\section*{Field-stop dose and drift-layer thickness: limits and scaling}

\textbf{Student:} A triangular field ends inside the drift layer by itself. Why add a doped layer to a p-channel IGBT?

\textbf{Lecturer:} At the same peak field, the added layer allows a thinner drift layer. Take one dimension, with $x=0$ at the junction between the n-type body and the p-type drift layer, and $x$ pointing into the drift layer. The drift layer is fully depleted, free of mobile charge, and has ionised acceptor density $N$ and permittivity $\varepsilon$. The peak field $E_c$ is a fixed design value, and $q>0$ is the elementary charge. An Al-doped stop layer starts at $x=W$. For now it is a thin sheet with ionised dose $D$ per area, so it holds no voltage. The acceptors are negative, hence
\begin{equation}
E(x)=E_c-\frac{qNx}{\varepsilon},\qquad
V=\int_0^W E\,dx=E_cW-\frac{qNW^2}{2\varepsilon}.
\label{eq:V}
\end{equation}
Here $V$ is the potential drop across the drift layer. The field left at $W$ must end on the sheet:
\begin{equation}
D\ge D_{\min}=\frac{\varepsilon E(W)}{q}=\frac{\varepsilon E_c}{q}-NW .
\label{eq:D}
\end{equation}

\textbf{Student:} And if I implant less?

\textbf{Lecturer:} Then a field $E(W)-qD/\varepsilon>0$ remains behind the sheet and enters the collector side. Note that $D$ counts ionised acceptors. If a fraction $f$ of the Al atoms is ionised, the Al dose must be at least $D_{\min}/f$.

\subsection*{One parameter instead of four}

\textbf{Student:} I still have $N$, $V$, $E_c$ and $\varepsilon$ to vary. That is a lot of plots.

\textbf{Lecturer:} It is one plot. The thickness depends on $V$, $E_c$ and the field slope $qN/\varepsilon$. Together with $W$ these are four quantities built from two units, volt and metre, so two dimensionless groups suffice. The dose adds a third:
\begin{equation}
w=\frac{E_cW}{V},\qquad n=\frac{2qNV}{\varepsilon E_c^2},\qquad s=\frac{qD_{\min}}{\varepsilon E_c}.
\end{equation}
Equations \eqref{eq:V} and \eqref{eq:D} become $1=w-nw^2/4$ and $s=1-nw/2$, with the solution
\begin{equation}
s=\sqrt{1-n},\qquad w=\frac{2}{1+\sqrt{1-n}}=\frac{2}{1+s},\qquad 0\le n\le 1 .
\label{eq:sol}
\end{equation}

\textbf{Student:} A quadratic has two roots. You dropped one.

\textbf{Lecturer:} The other root gives $s=-\sqrt{1-n}$. For $n<1$ the field would have reversed before $W$, which contradicts a field that the stop layer terminates.

At $n=1$ the dose vanishes and the field is triangular, with thickness $W_t$ and $V=E_cW_t/2$. As $n\to0$, $W\to V/E_c$, which is half of $W_t$.

\textbf{Student:} So half the full dose $\varepsilon E_c/q$ buys half the saving?

\textbf{Lecturer:} It buys more. With $s=1/2$, equation \eqref{eq:sol} gives $w=4/3$, which is two thirds of the way from the triangular design to the limit $n\to0$. The matching doping has $n=3/4$.

\subsection*{The two ends}

\textbf{Lecturer:} Expand \eqref{eq:sol} for small $n$: $w=1+n/4+n^2/8+\dots$ and $s=1-n/2-n^2/8-\dots$. With units restored, the leading corrections are
\begin{equation}
W\simeq\frac{V}{E_c}+\frac{qNV^2}{2\varepsilon E_c^3},\qquad
D_{\min}\simeq\frac{\varepsilon E_c}{q}-\frac{NV}{E_c}.
\label{eq:low}
\end{equation}
This is the regime of small $N$, small $V$, large $E_c$ or large $\varepsilon$, with the other three held fixed.

Near $n=1$, expand in $s$ instead:
\begin{equation}
W\simeq W_t\left(1-\sqrt{1-n}\right),\qquad
D_{\min}=\frac{\varepsilon E_c}{q}\sqrt{1-n}.
\label{eq:edge}
\end{equation}
If $N$ or $V$ lies a small fraction $\eta$ below its threshold, $1-n=\eta$. If $\varepsilon$ lies a fraction $\eta$ above its threshold, $1-n\simeq\eta$; for $E_c$ it is $2\eta$, because $n\propto E_c^{-2}$. The thickness therefore changes as $\sqrt{\eta}$ at this end.

\textbf{Student:} What stops me from going past $n=1$?

\textbf{Lecturer:} The voltage. For $n>1$ the field reaches zero inside the drift layer at $x=\varepsilon E_c/(qN)$. The area under it is then $\varepsilon E_c^2/(2qN)=V/n$, less than the required $V$. Extra thickness adds nothing, and neither does a stop layer that the field never reaches.

\subsection*{Where the regimes meet}

\textbf{Student:} ``Small'' and ``near'' are vague. Where do I switch formulas?

\textbf{Lecturer:} Compare the two thickness laws, $1+n/4$ and $2-2s$. Both lie below the full result, since
\begin{equation}
w-1-\frac n4=\frac{(1-s)\left[4-(1+s)^2\right]}{4(1+s)}\ge0,\qquad
w-2+2s=\frac{2s^2}{1+s}\ge0 .
\end{equation}
The larger one is thus the closer one. They are equal when $s^2-8s+3=0$, whose root in $0\le s\le1$ gives
\begin{equation}
s_\times=4-\sqrt{4^2-3},\qquad n_\times=1-s_\times^2 .
\end{equation}
So $n_\times=$ 0.844, and both laws fall short there by 15.6 per cent.

The reduced dose $s$ runs from the triangular design at $s=0$ to the limit $n\to0$ at $s=1$, with $n=1-s^2$; the reduced thickness $w$ depends on nothing else, so no other parameter has to be held fixed. Between these ends the full result lies above both laws. The law $2-2s$ is the closer one to the left of $s_\times=$ 0.394, and $1+n/4$ is the closer one to the right.

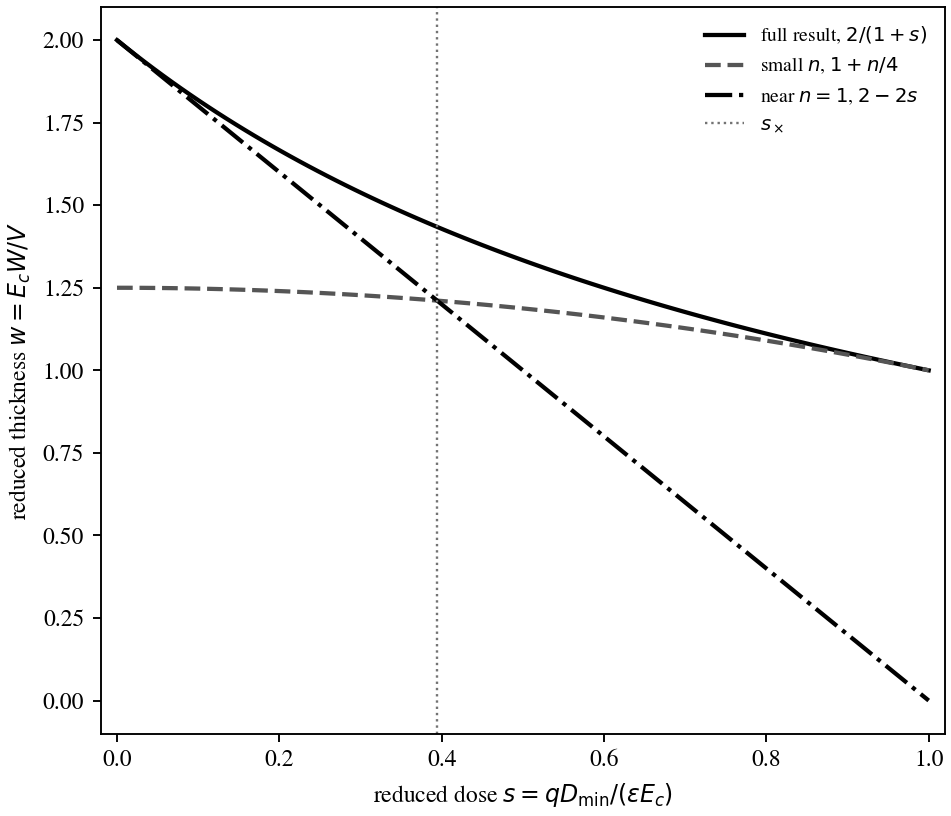

\subsection*{Numbers for the IGBT}

\textbf{Student:} Then give me a device.

\textbf{Lecturer:} Take a model p-channel SiC IGBT with $V=$ 15 kV and $N=$ 2 × 10¹⁴ $\mathrm{cm^{-3}}$. I assume $E_c=$ 1.5 MV/cm and a relative permittivity $\varepsilon_r=\varepsilon/\varepsilon_0=$ 10, so the results belong to the model. They are $n=$ 0.483, $W=$ 116 \textmu m and $D_{\min}=$ 5.96 × 10¹² $\mathrm{cm^{-2}}$. The triangular design needs 200 \textmu m and a lower doping limit does not help it: its doping is fixed by $n=1$.

Vary one parameter at a time and hold the other three at these values:

\begin{center}
\begin{tabular}{llll}
Parameter & $n=1$ at & $n=n_\times$ at & Stop-layer side\\
\hline
$N$ ($\mathrm{cm^{-3}}$) & 4.14 × 10¹⁴ & 3.50 × 10¹⁴ & below threshold\\
$V$ (kV) & 31.1 & 26.2 & below threshold\\
$E_c$ (MV/cm) & 1.04 & 1.13 & above threshold\\
$\varepsilon_r$ & 4.83 & 5.71 & above threshold
\end{tabular}
\end{center}

The device has $n<n_\times$, so \eqref{eq:low} is the better short formula. It gives 112 \textmu m, while \eqref{eq:edge} gives 56.1 \textmu m.

\textbf{Student:} Surely a higher voltage rating needs a larger dose.

\textbf{Lecturer:} Multiply $V$ by $\lambda$ at fixed $E_c$ and $\varepsilon$, and divide $N$ by $\lambda$. Then $n$ is unchanged, $W$ grows by $\lambda$, and $D_{\min}$ stays the same. If you hold $N$ fixed instead, $n$ rises with $V$ and the required dose falls.

\subsection*{A stop layer with real thickness}

\textbf{Student:} Your sheet has no thickness. Mine does.

\textbf{Lecturer:} Give it a uniform ionised density $N_s$, and let $V$ now be the drop across both layers. Define $N_t=\varepsilon E_c^2/(2qV)$, so that $n=N/N_t$, and $m=N_s/N_t>1$. If the field at the boundary is $s'E_c$, the two areas add to
\begin{equation}
\frac{1-s'^2}{n}+\frac{s'^2}{m}=1
\quad\Longrightarrow\quad
s'=\sqrt{\frac{1-n}{1-n/m}} .
\end{equation}
The drift thickness is $2(1-s')/n$ and the depleted stop thickness is $2s'/m$, both in units of $V/E_c$. For large $m$,
\begin{equation}
\frac{2(1-s')}{n}\simeq w-\frac{s}{m},\qquad
\frac{2(1-s')}{n}+\frac{2s'}{m}\simeq w+\frac{s}{m}.
\end{equation}
The drift layer gets thinner, but the total depleted thickness grows. At the other end, $m\to1$ gives $s'\to1$: the drift layer disappears and the stop layer becomes the triangular design.

With an assumed $N_s=$ 10¹⁷ $\mathrm{cm^{-3}}$, the field penetrates 0.597 \textmu m into the stop layer. The drift layer shrinks by 0.299 \textmu m, and the total grows by 0.298 \textmu m. The required ionised dose becomes $\varepsilon E_cs'/q=$ 5.969 × 10¹² $\mathrm{cm^{-2}}$, compared with 5.963 × 10¹² $\mathrm{cm^{-2}}$ for the thin sheet.